Two photoelectron bands are compatible with four equivalent bonds. The attempt below, which concludes otherwise, is wrong.

On the premises

Take a model of SiH₄ with fixed nuclei of tetrahedral symmetry Td, no spin–orbit coupling, and a closed-shell Hartree–Fock determinant Φ of energy E₀. Besides an untouched core, Φ contains four real, orthonormal, doubly occupied valence orbitals. In canonical form, as eigenfunctions of the Fock operator F, they are ψ₀ of symmetry a₁ and ψx, ψy, ψz of symmetry t₂, which transform like x, y, z. Each operation of the group maps the occupied space onto itself and therefore commutes with F. The ion is formed by removing one electron with all orbitals frozen, and each level of the ion counts as one band.

The model has two bands, at the assumed ionisation energies I(t₂) = 12.5 eV and I(a₁) = 18 eV. The assignment is assumed too, and all numbers below belong to this model. Following Lennard-Jones and Hall, orthonormal orbitals are called equivalent when the point group permutes them and can carry any one into any other.

On the wrong attempt

Line 1. Four equivalent bond orbitals χ₁, …, χ₄ share one energy, a = ⟨χᵢ|F|χᵢ⟩.

Line 2. The electron leaves one bond or another, so by Koopmans' theorem each bond gives a band at I = −a.

Line 3. Four equivalent bonds therefore give a single band.

Line 4 (the wrong answer). There are two bands, so the bonds are not equivalent: three have the energy -12.5 eV and the fourth has -18.0 eV.

On the symptom

The supposed fourth bond has the lowest eigenvalue of F in the valence space. That eigenvalue is nondegenerate, so the orbital is ψ₀ itself. But ψ₀ is unchanged by every symmetry operation and has the same value at all four hydrogen nuclei. It cannot belong to one bond.

Moreover, the orbitals that line 4 forbids can be written down. Put the hydrogen atoms along d₁ = (1, 1, 1), d₂ = (1, −1, −1), d₃ = (−1, 1, −1) and d₄ = (−1, −1, 1), and use these components as signs:

χ₁ = ½(ψ₀ + ψx + ψy + ψz)
χ₂ = ½(ψ₀ + ψx − ψy − ψz)
χ₃ = ½(ψ₀ − ψx + ψy − ψz)
χ₄ = ½(ψ₀ − ψx − ψy + ψz)

The product dᵢ·dⱼ is 3 for i = j and −1 otherwise, so ⟨χᵢ|χⱼ⟩ = ¼(1 + dᵢ·dⱼ) = δᵢⱼ. The group permutes the dᵢ and with them the χᵢ, which are therefore equivalent.

The coefficient matrix U is orthogonal. Passing from the ψ to the χ multiplies Φ by det U for each spin, in all by (det U)² = 1. The wavefunction is unchanged, and so is the space of ion states reached from it. The attempt thus gives one and the same state two bands when it is written with the ψ, and one band when it is written with the χ.

On the faulty line

Line 2 is at fault: it takes a diagonal element for an eigenvalue. Let cᵢ annihilate a spin-up electron in χᵢ, and define the hole states Φᵢ = cᵢΦ. With Fᵢⱼ = ⟨χᵢ|F|χⱼ⟩, the Slater–Condon rules give for the Hamiltonian H

⟨Φᵢ|H|Φⱼ⟩ = E₀δᵢⱼ − Fᵢⱼ.

The levels of the ion are the eigenvalues E₀ − ε of this matrix, where ε is an eigenvalue of the Fock matrix. Hence I = −ε, which is Koopmans' theorem, and it refers to canonical orbitals. Line 1 is correct, but equal diagonal elements do not make the off-diagonal ones vanish. Line 2 has set them to zero without saying so.

On the mended derivation

If a symmetry operation carries χᵢ into χₖ and χⱼ into χₗ, then Fᵢⱼ = Fₖₗ, because the operation is unitary and commutes with F. The 24 operations of Td produce all permutations of the four bonds, so any pair can be carried into any other. There is one diagonal element a and one coupling b.

Treat n equivalent orbitals with a common coupling at once, on the premise that F maps their span into itself. Acting on a combination with coefficients v₁, …, vₙ, the Fock matrix gives

(Fv)ᵢ = (a − b)vᵢ + b(v₁ + … + vₙ).

If all coefficients are equal, the eigenvalue is a + (n − 1)b. If they sum to zero, it is a − b, and there are n − 1 independent combinations of this kind. Thus:

Four bonds (Td): ε(a₁) = a + 3b and ε(t₂) = a − b, the latter threefold.
Three bonds (C₃v): ε(a₁) = a + 2b and ε(e) = a − b, the latter twofold.
Two bonds (C₂v): ε = a + b for the sum and ε = a − b for the difference.

In each case the splitting is n|b|. Four equivalent bonds give two bands whenever b ≠ 0. Solving the tetrahedral pair with I = −ε gives

a = −[I(a₁) + 3I(t₂)]/4 = -13.875 eV,
b = −[I(a₁) − I(t₂)]/4 = -1.375 eV.

The splitting fixes |b|. The sign comes from the assignment: b is negative because the nondegenerate level is the more strongly bound.

On a fourth orbital that does differ

Keep three equivalent bonds and let a fourth orbital, unchanged by the operations of C₃v, have the diagonal element a′ and the coupling g to each of them. The e pair stays at a − b, because its coefficients sum to zero. The combination (χ₁ + χ₂ + χ₃)/√3 couples to the fourth orbital with the element √3 g, so the other two levels solve

(ε − a − 2b)(ε − a′) − 3g² = 0.

The three-bond value a + 2b therefore requires g = 0. With a coupled lone pair on the axis, b cannot be read off as a third of one splitting.

For one odd bond in a tetrahedron, put a′ = a + Δ and g = b. At ε = a − b the left side equals 3bΔ. If b and Δ are both nonzero, the two roots differ from each other and from a − b. This kind of inequivalence gives three bands.

How different can one bond be if there are to be only two bands? The plot shows the ionisation energies I = −ε against Δ, with a = -13.875 eV and g = b = -1.375 eV held fixed. One root meets the e pair at 12.5 eV only at Δ = 0, where they form the threefold t₂ level, so along these curves there are two bands exactly where the four bonds are equivalent.

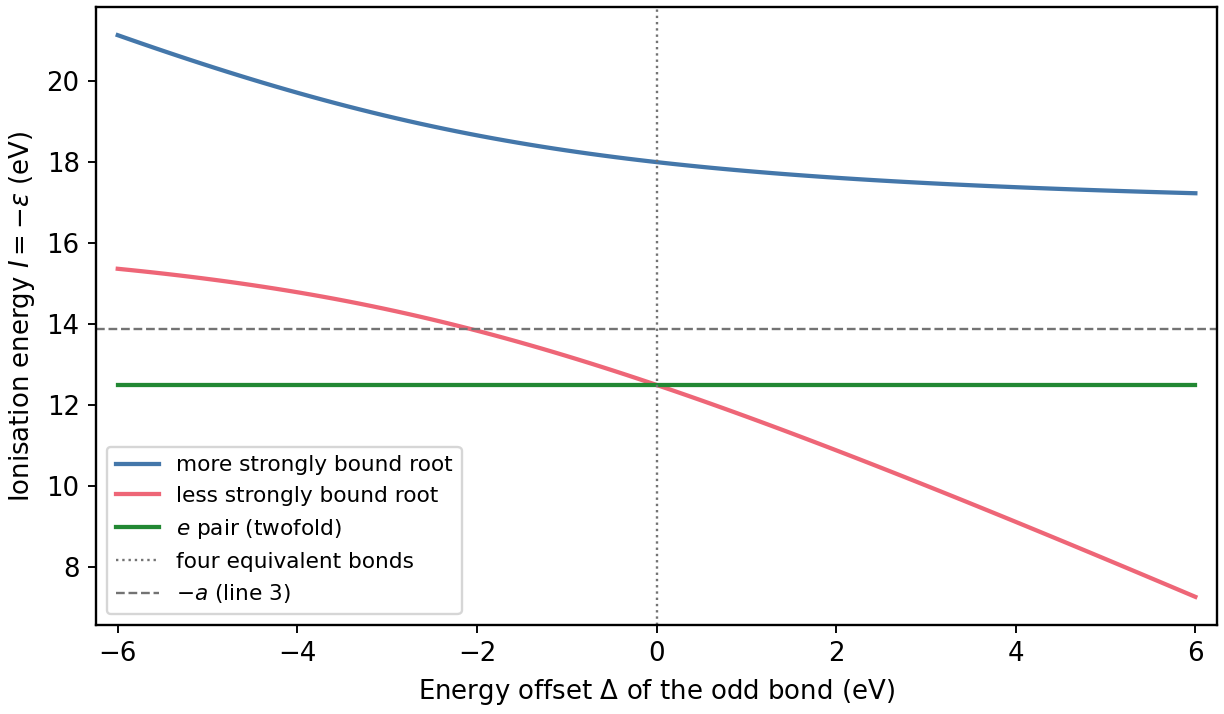

On the size of the error

Line 3 puts a single band at −a = 13.875 eV, where the model has none. It lies |b| = 1.375 eV above the t₂ band and 3|b| = 4.125 eV below the a₁ band, and the whole splitting of 5.5 eV is lost.

Line 4 makes three bond energies too high by |b| and one too low by 3|b|, errors of 9.9 % and 30 % of |a|. It claims a difference of 5.5 eV between bonds whose diagonal elements are equal. The errors cancel in the sum, which is 4a = -55.5 eV either way, so a check of the trace would not reveal them.

On what −a does measure

The coefficients of χ₁ show that a hole in one bond has the weight ¼ in the a₁ level and ¾ in the t₂ level. Its mean ionisation energy is −a, with a standard deviation of √3|b| = 2.38 eV.

Let this hole evolve within the space of the four hole states. Up to a phase, its amplitude to be in the same bond after a time t is ¾ + ¼ exp(4ibt/ħ), and the probability is

P(t) = 1 − ¾ sin²(2bt/ħ).

At t = πħ/(4|b|) = 0.376 fs this has fallen to ¼, and by symmetry each of the other three bonds then holds ¼ as well. The coupling b that separates the two bands also sets the rate at which a hole passes among the four equivalent bonds.